# Compatibility relations along cubic symmetry lines

**Conventions.** Spinless electrons, crystal with space group $Pm\bar3m$ (symmorphic), point group $O_h$. The elements of $O_h$ are the signed permutations of the cubic coordinates $(x,y,z)$. Functions transform as $(D(g)u)(\mathbf r)=u(g^{-1}\mathbf r)$. The lines start at $\Gamma$:

- $\Delta$: $\mathbf k\parallel[001]$
- $\Lambda$: $\mathbf k\parallel[111]$
- $\Sigma$: $\mathbf k\parallel[110]$

All points considered lie strictly inside the Brillouin zone. Three irreps of $O_h$ are treated, named by their bases:

- $\Gamma_{15}$: $x,\;y,\;z$
- $\Gamma_{25'}$: $yz,\;zx,\;xy$
- $\Gamma_{12}$: $3z^2-r^2,\;\sqrt3(x^2-y^2)$

## Problem 1. Why subduction gives the labels

A level at $\Gamma$ carries an irrep $\Gamma_i$ of $O_h$ and is separated from all other levels at $\Gamma$. Show that the bands leaving it along a line carry the restriction of $\Gamma_i$ to the group $G_k$ of that line.

**Solution.** Write $\psi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{\mathbf k}$. The periodic parts are eigenfunctions of $H(\mathbf k)$, which satisfies
$$D(g)H(\mathbf k)D(g)^{-1}=H(g\mathbf k).$$
For $g\in G_k$, $g\mathbf k=\mathbf k$, so $D(g)$ commutes with $H(\mathbf k)$.

Let $P(\mathbf k)$ project on the bands that emerge from the level. Near $\Gamma$ they stay separated from the others, so $P(\mathbf k)$ is continuous, and so is the character $\chi_{\mathbf k}(g)=\mathrm{Tr}[P(\mathbf k)D(g)]$. The multiplicity of irrep $j$ of $G_k$,
$$n_j=\frac1{|G_k|}\sum_{g\in G_k}\chi_j(g)^*\,\chi_{\mathbf k}(g),$$
is then continuous in $\mathbf k$. It is also an integer, hence constant, and equals its value at $\Gamma$. There $\chi_{\mathbf k}$ is the character of $\Gamma_i$ restricted to $G_k$.

This fixes the labels and the degeneracies that symmetry protects. The energies depend on $H(\mathbf k)$.

## Problem 2. Groups of the lines

Find $G_k$ for each line and write down its characters.

**Solution.** A signed permutation fixes

- $(0,0,1)$ if it keeps $z$ and acts on $x,y$ by any signed permutation: 8 elements, $C_{4v}$;
- $(1,1,1)$ if all its signs are positive: 6 elements, $C_{3v}$;
- $(1,1,0)$ if it permutes $x,y$ without signs and sends $z\to\pm z$: 4 elements, $C_{2v}$.

The tables define the irrep labels.

$\Delta$: $\sigma_v$ is $x\to-x$ or $y\to-y$; $\sigma_d$ is $x\leftrightarrow y$ or $x\leftrightarrow-y$.

| | $E$ | $C_2$ | $2C_4$ | $2\sigma_v$ | $2\sigma_d$ |
|---|---|---|---|---|---|
| $\Delta_1$ | 1 | 1 | 1 | 1 | 1 |
| $\Delta_2$ | 1 | 1 | −1 | 1 | −1 |
| $\Delta_{2'}$ | 1 | 1 | −1 | −1 | 1 |
| $\Delta_{1'}$ | 1 | 1 | 1 | −1 | −1 |
| $\Delta_5$ | 2 | −2 | 0 | 0 | 0 |

$\Lambda$: the mirrors exchange two coordinates.

| | $E$ | $2C_3$ | $3\sigma$ |
|---|---|---|---|
| $\Lambda_1$ | 1 | 1 | 1 |
| $\Lambda_2$ | 1 | 1 | −1 |
| $\Lambda_3$ | 2 | −1 | 0 |

$\Sigma$: $C_2:(x,y,z)\to(y,x,-z)$, $\sigma_z:z\to-z$, $\sigma_s:x\leftrightarrow y$.

| | $E$ | $C_2$ | $\sigma_z$ | $\sigma_s$ |
|---|---|---|---|---|
| $\Sigma_1$ | 1 | 1 | 1 | 1 |
| $\Sigma_2$ | 1 | 1 | −1 | −1 |
| $\Sigma_3$ | 1 | −1 | −1 | 1 |
| $\Sigma_4$ | 1 | −1 | 1 | −1 |

## Problem 3. Restricted characters

Compute the characters of $\Gamma_{15}$, $\Gamma_{25'}$ and $\Gamma_{12}$ on these classes.

**Solution.** Let $R$ be the $3\times3$ matrix of $g$. Then $\chi_{15}=\mathrm{Tr}\,R$.

The six quadratic functions carry the symmetric square of the vector representation, with character $\tfrac12[(\mathrm{Tr}R)^2+\mathrm{Tr}R^2]$. A signed permutation maps squares to squares and mixed products to mixed products, up to sign. The squares $x^2,y^2,z^2$ contribute $f=\sum_iR_{ii}^2$, the number of axes mapped to themselves up to sign. Removing the invariant $r^2$ from the squares leaves $\Gamma_{12}$:
$$\chi_{12}=f-1,\qquad \chi_{25'}=\tfrac12\left[(\mathrm{Tr}R)^2+\mathrm{Tr}R^2\right]-f.$$

In the column order of Problem 2:

| | $\Delta$ | $\Lambda$ | $\Sigma$ |
|---|---|---|---|
| $\Gamma_{15}$ | 3, −1, 1, 1, 1 | 3, 0, 1 | 3, −1, 1, 1 |
| $\Gamma_{25'}$ | 3, −1, −1, −1, 1 | 3, 0, 1 | 3, 1, −1, 1 |
| $\Gamma_{12}$ | 2, 2, 0, 2, 0 | 2, −1, 0 | 2, 0, 2, 0 |

For example, $C_4$ about $z$ has $\mathrm{Tr}R=1$, $\mathrm{Tr}R^2=-1$ and $f=1$, so $\chi_{25'}=-1$ and $\chi_{12}=0$.

## Problem 4. The compatibility relations

Decompose the restricted characters and identify the basis functions.

**Solution.** Insert the rows into the formula for $n_j$, weighting each class by its size. For $\Gamma_{25'}$ on $\Delta$,
$$n_{\Delta_{2'}}=\tfrac18\,[3-1+2+2+2]=1,\qquad n_{\Delta_5}=\tfrac18\,[6+2]=1.$$
These two irreps exhaust the dimension 3. The other cases follow in the same way:

| | $\Delta$ | $\Lambda$ | $\Sigma$ |
|---|---|---|---|
| $\Gamma_{15}$ | $\Delta_1+\Delta_5$ | $\Lambda_1+\Lambda_3$ | $\Sigma_1+\Sigma_3+\Sigma_4$ |
| $\Gamma_{25'}$ | $\Delta_{2'}+\Delta_5$ | $\Lambda_1+\Lambda_3$ | $\Sigma_1+\Sigma_2+\Sigma_3$ |
| $\Gamma_{12}$ | $\Delta_1+\Delta_2$ | $\Lambda_3$ | $\Sigma_1+\Sigma_4$ |

Acting with the group elements on the functions assigns the $d$ functions:

- $\Delta$: $xy$ is $\Delta_{2'}$; $(yz,zx)$ is $\Delta_5$; $3z^2-r^2$ is $\Delta_1$; $x^2-y^2$ is $\Delta_2$.
- $\Lambda$: $yz+zx+xy$ is $\Lambda_1$; its orthogonal complement in $\Gamma_{25'}$ is $\Lambda_3$; the $\Gamma_{12}$ pair is $\Lambda_3$.
- $\Sigma$: $xy$ is $\Sigma_1$; $yz-zx$ is $\Sigma_2$; $yz+zx$ is $\Sigma_3$; $3z^2-r^2$ is $\Sigma_1$; $x^2-y^2$ is $\Sigma_4$.

## Problem 5. Where $t_{2g}$ and $e_g$ may mix

Describe the conduction bands of cubic SrTiO$_3$ by Bloch sums of the five Ti $d$ orbitals, with the origin on Ti. On which lines can $H(\mathbf k)$ couple the $t_{2g}$ sums to the $e_g$ sums?

**Solution.** At $\Gamma$ the sums transform as the orbitals do, so $t_{2g}$ is $\Gamma_{25'}$ and $e_g$ is $\Gamma_{12}$. An element of $G_k$ leaves the Bloch phases intact, so along the whole line the sums carry the restrictions found in Problem 4.

By Schur's lemma, $H(\mathbf k)$ has no matrix element between different irreps of $G_k$. Comparing the last two rows of the compatibility table:

- $\Delta$: no shared irrep, so the coupling vanishes and $t_{2g}$ and $e_g$ bands may cross.
- $\Lambda$: both sets contain $\Lambda_3$, so coupling is allowed there.
- $\Sigma$: both sets contain $\Sigma_1$, so coupling is allowed there.

## Problem 6. A band model that shows the splittings

Set $c_i=\cos k_ia$ and $s_i=\sin k_ia$, and measure each set of bands from its own level at $\Gamma$. Drop the $t_{2g}$–$e_g$ coupling as a model premise. In the basis $(yz,zx,xy)$ take
$$H_{xy,xy}=2t(2-c_x-c_y)+2t'(1-c_z),\qquad H_{yz,zx}=4w\,s_xs_y,$$
with the remaining elements obtained by cyclic permutation of $x,y,z$. For $e_g$ take
$$H_e=2v\sum_{i=x,y,z}(1-c_i)\,|i\rangle\langle i|,$$
where $|i\rangle$ is the normalised orbital $3i^2-r^2$. Find the bands on the three lines.

**Solution.** *Symmetry.* Under $C_4$ about $z$, $(k_x,k_y,k_z)\to(-k_y,k_x,k_z)$, while $yz\to-zx$, $zx\to yz$ and $xy\to-xy$. The signs of the $s_is_j$ match those of the orbitals, so $H(g\mathbf k)=D(g)H(\mathbf k)D(g)^{-1}$. Cyclic permutations satisfy this by construction. Inversion leaves both the $d$ orbitals and $H$ unchanged. These operations generate $O_h$. In $H_e$, the group permutes the $|i\rangle$ together with the $c_i$.

*Bands.* Let $\kappa$ be the common value of the nonzero $k_ia$, and write $c=\cos\kappa$, $s=\sin\kappa$.

On $\Delta$ the off-diagonal elements of the $t_{2g}$ block vanish:
$$E(\Delta_{2'})=2t'(1-c),\qquad E(\Delta_5)=2t(1-c)\ \text{(twice)}.$$

On $\Lambda$ all diagonal elements are equal, and so are all off-diagonal ones:
$$E(\Lambda_1)=(4t+2t')(1-c)+8ws^2,\qquad E(\Lambda_3)=(4t+2t')(1-c)-4ws^2\ \text{(twice)}.$$

On $\Sigma$, $s_z=0$ leaves the coupling of $yz$ and $zx$:
$$E(\Sigma_1)=4t(1-c),\qquad E(\Sigma_{3})=2(t+t')(1-c)+4ws^2,\qquad E(\Sigma_2)=2(t+t')(1-c)-4ws^2.$$

For $e_g$, in the basis $(3z^2-r^2,\;x^2-y^2)$,
$$|z\rangle=(1,0),\qquad |x\rangle=\left(-\tfrac12,\tfrac{\sqrt3}2\right),\qquad |y\rangle=\left(-\tfrac12,-\tfrac{\sqrt3}2\right).$$
Hence $|x\rangle\langle x|+|y\rangle\langle y|=\mathrm{diag}(\tfrac12,\tfrac32)$, and the sum over all three axes is $\tfrac32$ times the identity. This gives
$$E(\Delta_1)=2v(1-c),\quad E(\Delta_2)=0,\quad E(\Lambda_3)=3v(1-c)\ \text{(twice)},$$
$$E(\Sigma_1)=v(1-c),\quad E(\Sigma_4)=3v(1-c).$$

The $t_{2g}$ splitting on $\Lambda$ is $12ws^2$. It vanishes for $w=0$, although the labels $\Lambda_1$ and $\Lambda_3$ remain. Compatibility permits this splitting, and the Hamiltonian sets its size.

## Problem 7. SrTiO$_3$ at a given wave number

Evaluate the model at $|\mathbf k|=$ 2 nm$^{-1}$ on each line. The lattice constant is $a=$ 3.905 Å (room temperature, compiled value, Zhang 2017). The assumed model parameters are $t=$ 0.3 eV, $t'=$ 0.03 eV, $w=$ 0.02 eV and $v=$ 0.5 eV.

**Solution.** The direction sets $\kappa$:

- $\Delta$: $\kappa=|\mathbf k|a=$ 0.781
- $\Lambda$: $\kappa=|\mathbf k|a/\sqrt3=$ 0.451
- $\Sigma$: $\kappa=|\mathbf k|a/\sqrt2=$ 0.552

All three values are below $\pi$, and the points lie inside the zone. Energies above the respective $\Gamma$ level, in meV:

| Line | from $\Gamma_{25'}$ ($t_{2g}$) | from $\Gamma_{12}$ ($e_g$) |
|---|---|---|
| $\Delta$ | $\Delta_{2'}$: 17.4; $\Delta_5$ (twice): 174 | $\Delta_1$: 290; $\Delta_2$: 0 |
| $\Lambda$ | $\Lambda_1$: 156; $\Lambda_3$ (twice): 111 | $\Lambda_3$ (twice): 150 |
| $\Sigma$ | $\Sigma_1$: 178; $\Sigma_2$: 76.1; $\Sigma_3$: 120 | $\Sigma_1$: 74.3; $\Sigma_4$: 223 |

The threefold $t_{2g}$ level splits into a singlet and a doublet on $\Delta$ and $\Lambda$, and into three singlets on $\Sigma$. The twofold $e_g$ level splits on $\Delta$ and $\Sigma$ and stays degenerate on $\Lambda$. The energies belong to the model with its assumed parameters. The labels and the protected degeneracies follow from the cubic symmetry of the spinless Hamiltonian.

The $xy$ band is the highest of the three $t_{2g}$ bands along $\Sigma$ and the lowest along $\Delta$, where the other two coincide as $\Delta_5$. The curves give the model energies against $|\mathbf k|$ on these two lines, with $a=$ 3.905 Å, $t=$ 0.3 eV, $t'=$ 0.03 eV and $w=$ 0.02 eV held fixed.

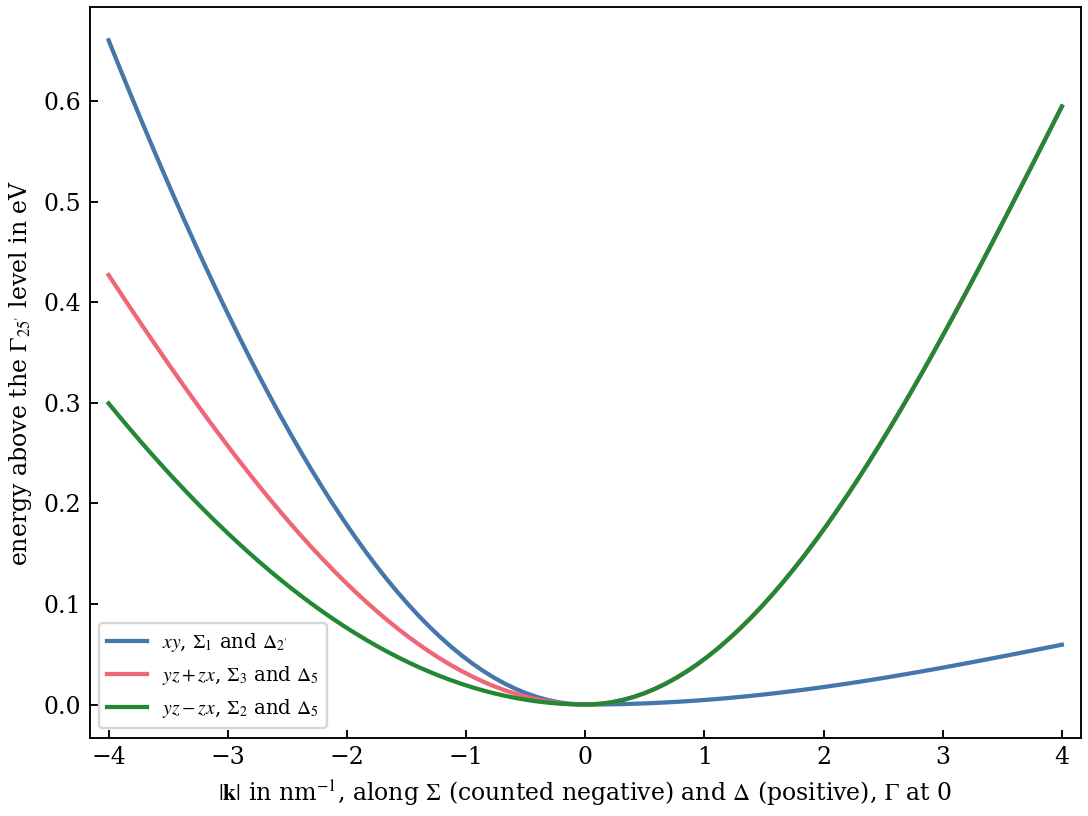

